# Particle-chain shorts between bumps: margin comments on the box model

**At "divide the gap into cells".** Two neighbouring bumps in a particle-filled adhesive face each other across a gap of width $g=kd$, where $d$ is the particle diameter and $k$ a positive integer. Cut the gap into cubes of edge $d$. A *row* is a line of $k$ cubes running from one bump wall to the other, so walls of facing area $md^2$ give $m$ rows. A *column* is the set of $m$ cubes at the same distance from a wall.

Each cube is empty or holds one conducting sphere at its centre. The resin insulates, and conductors that touch are taken to be connected. Spheres in cubes that share a face touch, and a sphere in an end cube touches its wall. Diagonal neighbours have centres at least $\sqrt2\,d$ apart and do not touch.

**At "occupied with probability $p$".** The premise is that all $mk$ cells are filled independently, each with the same probability $p$, where $0<p<1$. Write $q=1-p$. The particles expelled from under the bumps enter the model through the value of $p$, here the given occupancy $p$ = 0.35. This is a fraction of cells. A sphere fills $\pi/6$ of its cube, so the mean volume fraction of particles is $\pi p/6$ = 0.183.

A full row is called a *straight bridge*, and $P_{\rm short}$ is the probability that at least one exists.

**At the choice of the smallest box.** With $k=1$ a single particle spans the gap and there is no chain. With $m=1$ two bridges cannot coexist. The smallest box containing both features has $m=k=2$: four cells and 16 configurations.

A configuration with $n$ particles has probability $p^nq^{4-n}$. Fewer than two particles cannot fill a row. Of the six ways to place two particles, two fill a row, two fill a column and two are diagonal. Three particles leave one hole, which spoils one row and leaves the other full.

| Particles $n$ | Configurations | With a bridge | Contribution to $P_{\rm short}$ | Value at $p$ = 0.35 |
|---|---|---|---|---|
| 0 | 1 | 0 | 0 | 0 |
| 1 | 4 | 0 | 0 | 0 |
| 2 | 6 | 2 | $2p^2q^2$ | 0.1035 |
| 3 | 4 | 4 | $4p^3q$ | 0.1115 |
| 4 | 1 | 1 | $p^4$ | 0.0150 |

The configurations are mutually exclusive, so their probabilities add. On inserting $q=1-p$ the cubic terms cancel:

$$P_{\rm short}=2p^2q^2+4p^3q+p^4=2p^2-p^4=1-(1-p^2)^2. \tag{1}$$

In the crowded gap this is 0.2300.

**At the general formula.** Independence is used twice. Within a row it makes the probability of a bridge $x=p^k$. Between rows, which share no cells, it makes the probability of no bridge at all $(1-x)^m$. The complement is

$$P_{\rm short}=1-(1-p^k)^m. \tag{2}$$

Setting $m=k=2$ reproduces the count in (1). The inner exponent is the length of a chain, and the outer one is the number of chances to form it.

**At "about $mp^k$".** The number of bridges is binomial, with $m$ trials of probability $x$, so its mean is

$$\lambda=mp^k.$$

This mean counts a configuration once for each bridge it contains, whereas $P_{\rm short}$ counts a shorted configuration once. In the four-cell box the difference comes from the completely filled configuration, which has two bridges:

$$\lambda=2p^2q^2+4p^3q+2p^4=2p^2.$$

The term $-p^4$ in (1) removes this double count. At the given occupancy $\lambda$ = 0.245, which exceeds $P_{\rm short}$ by 6.5 %.

**At "when this is small".** For $m\ge2$, write (2) as an integral:

$$P_{\rm short}=m\int_0^x(1-t)^{m-1}\,dt. \tag{3}$$

The integrand is at most 1 and, by Bernoulli's inequality, at least $1-(m-1)t$. Integrating both bounds gives

$$\lambda-\frac{m(m-1)}{2}x^2\le P_{\rm short}\le\lambda,$$

and therefore

$$0\le\frac{\lambda-P_{\rm short}}{\lambda}\le\frac{(m-1)x}{2}<\frac{\lambda}{2}. \tag{4}$$

The four-cell box attains the lower bound on $P_{\rm short}$, because for $m=2$ the integrand is linear. By (4), $mp^k\ll1$ is sufficient for $P_{\rm short}\approx mp^k$.

For a larger model gap, assume particles of diameter $d$ = 4 µm and $m$ = 30 rows, which corresponds to a facing area of 480 µm². Hold $p$ at 0.35 while the width changes.

| $k$ | $g$ (µm) | $p^k$ | $\lambda$ | $P_{\rm short}$ from (2) | $(\lambda-P_{\rm short})/\lambda$ |
|---|---|---|---|---|---|
| 2 | 8.0 | 0.122 | 3.67 | 0.980 | 0.733 |
| 3 | 12 | 0.0429 | 1.29 | 0.731 | 0.431 |
| 4 | 16 | 0.0150 | 0.450 | 0.365 | 0.190 |
| 6 | 24 | 0.00184 | 0.0551 | 0.0537 | 0.0262 |
| 8 | 32 | 2.25 × 10⁻⁴ | 0.00676 | 0.00673 | 0.00326 |

The line $k=3$ shows that a small $p^k$ is not sufficient: a given row bridges less than one time in twenty, yet $\lambda$ exceeds 1 and cannot be a probability. At $k=8$ the linear form agrees with (2) to better than one per cent.

**At the effect of crowding.** Assume an occupancy $p_0$ = 0.2 before the expelled particles arrive. Raising it to $p$ multiplies the mean number of bridges by $(p/p_0)^k$. By (3), $P_{\rm short}/\lambda$ is the average of a decreasing function over the interval from 0 to $x$, so it falls as $p$ rises. The short probability therefore grows by a smaller factor than the mean does.

In the four-cell box the mean grows by a factor of 3.06 and the probability by 2.93. In the larger model gap with $k=8$ the factors are 88.0 and 87.7.

**At "independent".** The occupancy alone does not fix the short probability. Two other ways of filling the four-cell box show this.

First, for $1/4\le p\le1/2$, place one particle with probability $2-4p$ and two with probability $4p-1$, with all placements of a given number equally likely. The mean particle number is $4p$, so by symmetry each cell is still occupied with probability $p$. Two of the six pairs bridge, which gives $P_{\rm short}=(4p-1)/3$ = 0.133.

Second, let each row be completely full with probability $p$ and otherwise empty, independently of the other row. Each cell again has occupancy $p$, but now $P_{\rm short}=1-q^2$ = 0.578.

These values lie on either side of the independent-cell result 0.230. Independence is thus a premise of (2) in addition to the value of $p$.

**At "straight bridges".** Let $P_{\rm chain}$ be the probability that any chain of touching spheres joins the walls. A straight bridge is such a chain, so $P_{\rm chain}\ge P_{\rm short}$.

For $k=2$ the two are equal, whatever $m$ is. A chain must pass from the first column to the second through a shared face, and the two cells sharing that face form a full row. Equation (1) therefore counts every short of the four-cell box.

The smallest box with an uncounted short has $m=2$ and $k=3$. A chain needs an occupied pair in one row across columns 1 and 2, and another across columns 2 and 3. If no row is full, these pairs lie in different rows. The middle column is then full, one end cell is occupied in each row at opposite walls, and the remaining two cells are empty. There are two such configurations, mirror images of each other, each of probability $p^4q^2$:

$$P_{\rm chain}=\underbrace{2p^3-p^6}_{P_{\rm short}}+2p^4q^2. \tag{5}$$

The ratio of the bent term to the straight one is $2pq^2/(2-p^3)$, which tends to zero like $p$ in a dilute gap. At the crowded occupancy, $P_{\rm short}$ = 0.0839 and $P_{\rm chain}$ = 0.0966, an increase of 15 %.

**At the choice of a gap width.** Require $P_{\rm short}\le P_*$ at fixed $p$ and $m$, with $0<P_*<1$. Equation (2) gives $p^k\le1-(1-P_*)^{1/m}$. Taking logarithms and dividing by $\ln p$, which is negative, reverses the inequality:

$$k\ge\frac{\ln\left[1-(1-P_*)^{1/m}\right]}{\ln p}. \tag{6}$$

For the larger model gap and a given target $P_*$ = 0.001, the right side is 9.82. The smallest admissible integer is $k$ = 10, a width of 40 µm, at which $P_{\rm short}$ = 8.27 × 10⁻⁴. Since $P_{\rm chain}\ge P_{\rm short}$, condition (6) remains necessary for meeting the target when bent chains are counted as well.

How fast does a short become unlikely as the gap widens? The plot shows (2) against $k$, treated as continuous, for $m$ = 30 rows at the crowded occupancy $p$ = 0.35 and the initial occupancy $p_0$ = 0.2, together with the mean $\lambda=mp^k$. The crowded curve stays near 1 in the narrowest gaps, joins the straight line of $\lambda$ once $\lambda\ll1$ and crosses the target $P_*$ at $k$ = 9.82, whereas the curve for $p_0$ falls more steeply and meets the target in a narrower gap.

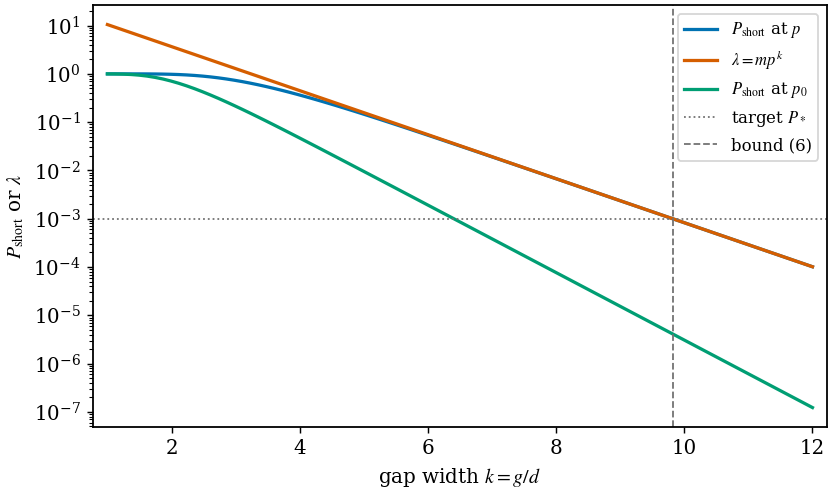

